\section*{Premises and conventions}

A planar solid S reacts with a gas A. The products are a gas B and a solid layer L that stays on S. One reaction event is
\begin{equation}
a\,\mathrm{A(gas)}+\mathrm{S}\;\rightleftharpoons\; b\,\mathrm{B(gas)}+\mathrm{L},
\label{eq:reaction}
\end{equation}
where S and L stand for the amounts of solid consumed and formed per event, and $a,b>0$. I want the layer thickness $x(t)$ when the reaction can run both ways and B has to leave through the same layer by which A enters.

I use these premises.
\begin{enumerate}
\item The temperature $T$ is uniform and constant. The gases are ideal, and the outer surface of the layer sees fixed partial pressures $p_A>0$ and $p_B\ge 0$.
\item The layer is rigid, coherent and uniform. Nothing removes it from outside during the exposure. Reaction~\eqref{eq:reaction} runs at the inner interface, between L and S.
\item Each gas dissolves in the layer in proportion to its pressure, with number density $c_i=S_i\pi_i$, and diffuses independently of the other with constant diffusivity $D_i$. The local pressure $\pi_i$ is that of the gas which would be in equilibrium with the dissolved species at that depth.
\item Accumulation of dissolved gas is left out of the balances. I evaluate the omitted term below.
\item Dissolution at the outer surface and reaction at the inner interface are in local equilibrium. Both solids are in their standard states.
\end{enumerate}

I count $J$ as net forward events per area and time, and $v$ as the volume of layer formed per event. The permeability $Q_i=D_iS_i$ is a number flux times a thickness divided by a pressure. The standard pressure is $p^\circ$.

\section*{Transport through the layer}

I fix the depth coordinate $z$ in the layer, with $z=0$ at the outer surface and $z=x$ at the inner interface. Each event consumes $a$ molecules of A, so the flux of A towards positive $z$ is $aJ$. By premise 4 this flux is the same at every depth. Fick's law gives
\begin{equation}
aJ=-D_A\frac{dc_A}{dz}=-Q_A\frac{d\pi_A}{dz}.
\end{equation}
Integration from $0$ to $x$, with $\pi_A(0)=p_A$ and $P_A=\pi_A(x)$, yields
\begin{equation}
P_A=p_A-\frac{aJx}{Q_A}.
\label{eq:PA}
\end{equation}

Gas B travels the other way. Its flux towards positive $z$ is $-bJ$, hence
\begin{equation}
-bJ=-Q_B\frac{d\pi_B}{dz},
\qquad
P_B=p_B+\frac{bJx}{Q_B},
\label{eq:PB}
\end{equation}
with $P_B=\pi_B(x)$. During forward conversion the interface therefore has less A and more B than the outer surface.

\section*{Equilibrium at the inner interface}

Local equilibrium means that one further event changes no free energy:
\begin{equation}
a\mu_A+\mu_S=b\mu_B+\mu_L,
\end{equation}
where $\mu_S$ and $\mu_L$ are free energies of the solid amounts in one event. For the gases,
\begin{equation}
\mu_i=\mu_i^\circ+k_BT\ln\frac{P_i}{p^\circ},
\end{equation}
and the solids have their standard values. I collect the standard terms in
\begin{equation}
\Delta G^\circ=b\mu_B^\circ+\mu_L^\circ-a\mu_A^\circ-\mu_S^\circ .
\end{equation}
The equilibrium condition becomes
\begin{equation}
\left(\frac{P_B}{p^\circ}\right)^b
=K\left(\frac{P_A}{p^\circ}\right)^a,
\qquad
K=\exp\left(-\frac{\Delta G^\circ}{k_BT}\right).
\label{eq:mass}
\end{equation}

The flux and the thickness enter $P_A$ and $P_B$ through their product. I call it $W=Jx$ and insert \eqref{eq:PA} and \eqref{eq:PB}:
\begin{equation}
\boxed{
\left(\frac{p_B+bW/Q_B}{p^\circ}\right)^b
=K\left(\frac{p_A-aW/Q_A}{p^\circ}\right)^a
}
\label{eq:W}
\end{equation}
Neither $x$ nor $t$ appears here. If \eqref{eq:W} has one admissible root, $W$ is a constant of the exposure.

\section*{One root, and its sign}

Both interface pressures must be nonnegative, which confines $W$ to
\begin{equation}
-\frac{Q_Bp_B}{b}\le W\le W_m,\qquad W_m=\frac{Q_Ap_A}{a}.
\label{eq:range}
\end{equation}
Let $F(W)$ be the left side of \eqref{eq:W} minus its right side. On this interval the left side increases strictly and the right side decreases strictly, so $F$ increases strictly. At the lower end $P_B=0$ and $P_A>0$, so $F<0$. At the upper end $P_A=0$ and $P_B>0$, so $F>0$. Since $F$ is continuous, there is exactly one root, and it lies inside the interval. Both interface pressures are positive there.

The sign follows from
\begin{equation}
F(0)=\left(\frac{p_B}{p^\circ}\right)^b-K\left(\frac{p_A}{p^\circ}\right)^a .
\end{equation}
If $F(0)<0$, the root is positive and the layer grows. If $F(0)=0$, then $W=0$ and the thickness stays fixed. If $F(0)>0$, the root is negative and the reaction runs backwards, consuming L. The pressure of B that stops conversion is thus
\begin{equation}
p_B^{\rm stop}=p^\circ\left[K\left(\frac{p_A}{p^\circ}\right)^a\right]^{1/b}.
\label{eq:stop}
\end{equation}

\section*{The parabolic law}

Each event adds a layer volume $v$, so an event flux $J$ thickens the layer at the rate
\begin{equation}
\frac{dx}{dt}=vJ=\frac{vW}{x}.
\end{equation}
I multiply by $2x$ and integrate from thickness $x_0>0$ at $t=0$:
\begin{equation}
\boxed{x^2=x_0^2+2vWt}
\label{eq:parabola}
\end{equation}
The slope of $x^2$ against time is $2vW$. For $W<0$ the same line descends and reaches zero thickness at $t=x_0^2/(2v|W|)$, where this description ends.

The solid S is consumed in step with the layer. If $v_S$ is its volume per event, the depth consumed is
\begin{equation}
y=\frac{v_S}{v}\,(x-x_0).
\label{eq:depth}
\end{equation}

I also check that the arbitrary size of an event drops out. Multiplying the whole reaction by $s>0$ turns $a,b,v,\Delta G^\circ$ into $sa,sb,sv,s\Delta G^\circ$, and hence $K$ into $K^s$. With $W$ replaced by $W/s$, the interface pressures are unchanged and \eqref{eq:W} is raised to the power $s$. It is still satisfied, and $vW$ keeps its value.

\section*{What added product does}

To find the response to $p_B$, I take the logarithm of \eqref{eq:mass} and differentiate at fixed $p_A$, $K$ and permeabilities. From \eqref{eq:PA} and \eqref{eq:PB},
\begin{equation}
\frac{dP_B}{dp_B}=1+\frac{b}{Q_B}\frac{dW}{dp_B},
\qquad
\frac{dP_A}{dp_B}=-\frac{a}{Q_A}\frac{dW}{dp_B},
\end{equation}
so that
\begin{equation}
\frac{b}{P_B}\left(1+\frac{b}{Q_B}\frac{dW}{dp_B}\right)
+\frac{a^2}{Q_AP_A}\frac{dW}{dp_B}=0 .
\end{equation}
Solving for the derivative,
\begin{equation}
\frac{dW}{dp_B}
=-\frac{b/P_B}{\dfrac{b^2}{Q_BP_B}+\dfrac{a^2}{Q_AP_A}}<0 .
\label{eq:sens}
\end{equation}
Added product lowers $W$. How far it can do so depends on $K$. For a root with $W>0$, the interval \eqref{eq:range} gives $P_B\le p_B+bW_m/Q_B$. Solving \eqref{eq:mass} for $P_A$ and using $P_A/p_A=1-W/W_m$, I obtain
\begin{equation}
0<1-\frac{W}{W_m}\le
\delta=\frac{p^\circ}{p_A}
\left[\frac{1}{K}\left(\frac{p_B+bW_m/Q_B}{p^\circ}\right)^b\right]^{1/a}.
\label{eq:bound}
\end{equation}
As $K\to\infty$ at fixed pressures and permeabilities, $\delta\to0$ and $W\to W_m$. Supply of A then sets the slope, and neither $p_B$ nor $Q_B$ remains in it.

The case $a=b=1$ can be solved in closed form:
\begin{equation}
W=\frac{Kp_A-p_B}{1/Q_B+K/Q_A}.
\label{eq:one}
\end{equation}
Its numerator shows the equilibrium drive, and its denominator adds the two transport resistances, with that of A weighted by $K$.

For other coefficients I use $w=W/W_m$, together with
\begin{equation}
\beta=\frac{p_B}{p_A},\qquad
r=\frac{bQ_A}{aQ_B},\qquad
\kappa=K\left(\frac{p_A}{p^\circ}\right)^{a-b}.
\end{equation}
Then $P_A=p_A(1-w)$ and $P_B=p_A(\beta+rw)$, and \eqref{eq:W} reads
\begin{equation}
(\beta+rw)^b=\kappa(1-w)^a .
\label{eq:scaled}
\end{equation}

\section*{The omitted accumulation}

The local pressures are linear in depth, so the layer holds, per area,
\begin{equation}
N_i=S_i\int_0^x\pi_i\,dz=S_i\,\frac{p_i+P_i}{2}\,x .
\end{equation}
The end pressures are constant because $W$ is constant. Hence $dN_i/dt=S_i(p_i+P_i)vJ/2$. Dividing by the reaction fluxes $aJ$ and $bJ$ gives the omitted fractions
\begin{equation}
\epsilon_A=\frac{vS_A(p_A+P_A)}{2a},
\qquad
\epsilon_B=\frac{vS_B(p_B+P_B)}{2b}.
\label{eq:eps}
\end{equation}
They do not depend on thickness. Premise 4 is self-consistent when both are small compared with one.

\section*{Illustration: SiO$_2$ with added SiMe$_4$}

I write Me for CH$_3$ and treat a model conversion of SiO$_2$ by monomeric AlMe$_3$:
\begin{equation}
4\,\mathrm{AlMe_3}+3\,\mathrm{SiO_2}
\rightleftharpoons
3\,\mathrm{SiMe_4}+2\,\mathrm{Al_2O_3}.
\end{equation}
Al, Si, O and Me balance, so $a=4$ and $b=3$. SiMe$_4$ is the product gas, and I add it deliberately to the AlMe$_3$ feed.

The temperature is 573 K, with 100 Pa of AlMe$_3$ and 200 Pa of SiMe$_4$ at the outer surface. The standard pressure is 100000 Pa. The layer starts at 1 nm and the exposure lasts 400 s.

The model parameters are all assumed:
\begin{itemize}
\item $Q_A=$ 0.002 and $Q_B=$ 0.0005, both in nm$^{-1}$\,s$^{-1}$\,Pa$^{-1}$;
\item a volume of 0.05 nm$^3$ per Al$_2$O$_3$ unit and 0.045 nm$^3$ per SiO$_2$ unit;
\item a standard free energy drop $-\Delta G^\circ=$ 9 eV per event as written;
\item a solubility of 0.0001 nm$^{-3}$\,Pa$^{-1}$ for each gas.
\end{itemize}
An event forms two Al$_2$O$_3$ units and consumes three SiO$_2$ units, so $v=$ 0.100 nm$^3$ and $v_S=$ 0.135 nm$^3$.

\paragraph{Slope and thickness.}
The bound \eqref{eq:bound} gives $\delta=$ 3.1 × 10⁻¹⁹. To the figures printed here, $W$ equals $W_m$, which is 0.0500 nm$^{-1}$\,s$^{-1}$. The slope $2vW$ is 0.0100 nm$^2$/s. Equation~\eqref{eq:parabola} then takes the layer to 2.24 nm, and \eqref{eq:depth} gives 1.67 nm of SiO$_2$ consumed.

The SiMe$_4$ pressure at the inner interface is 500 Pa, above the pressure outside, as outward permeation requires. The omitted fractions \eqref{eq:eps} are 1.3 × 10⁻⁴ for AlMe$_3$ and 0.0012 for SiMe$_4$, both below one per cent.

Without added SiMe$_4$ the bound $\delta$ is smaller still, since it increases with $p_B$. Both values of $W$ lie between $W_m(1-\delta)$ and $W_m$, with $\delta$ taken for the mixed feed. The added SiMe$_4$ therefore changes this model's slope by a fraction of at most $\delta$.

\paragraph{How weak must the reaction be for SiMe$_4$ to act?}
I keep the pressures, permeabilities and stoichiometry, and ask which $K$ would give $W=W_m/2$ in the mixed feed. Setting $w=1/2$ in \eqref{eq:scaled} gives
\begin{equation}
K_{1/2}=\frac{p^\circ}{p_A}\,
\frac{(\beta+r/2)^3}{(1/2)^4}.
\end{equation}
Its value is 6.86 × 10⁵, which corresponds to a free energy drop of 0.664 eV per event. The drop assumed above is larger, and that is why the added gas has so little leverage there.

At $K=K_{1/2}$ the gas does act. Solving \eqref{eq:scaled} with $\beta=0$ gives $w=$ 0.670, so adding SiMe$_4$ lowers the slope from 0.670 to one half of its supply-limited value. By \eqref{eq:stop}, conversion in this weaker model would stop at 882 Pa of SiMe$_4$. For the model with the assumed drop of 9 eV, the parabola remains limited by the inward supply of AlMe$_3$.

The free energy drop $-\Delta G^\circ$ per event is varied in the plot of $w=W/W_m$, for feeds without SiMe$_4$ and with 200 Pa of it, at 573 K, 100 Pa of AlMe$_3$ and the permeabilities assumed above. Around $K_{1/2}$ the two curves lie well apart, and for a still weaker reaction the added gas makes $w$ negative, so that the layer is consumed. Towards larger drops both curves approach $w=1$ and the effect of SiMe$_4$ fades.

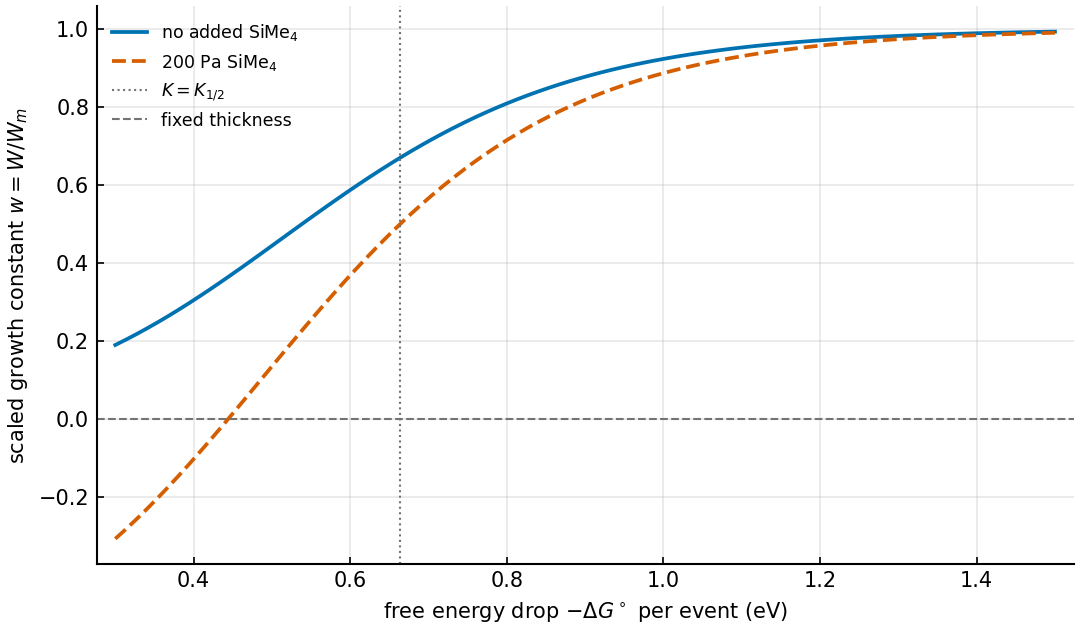

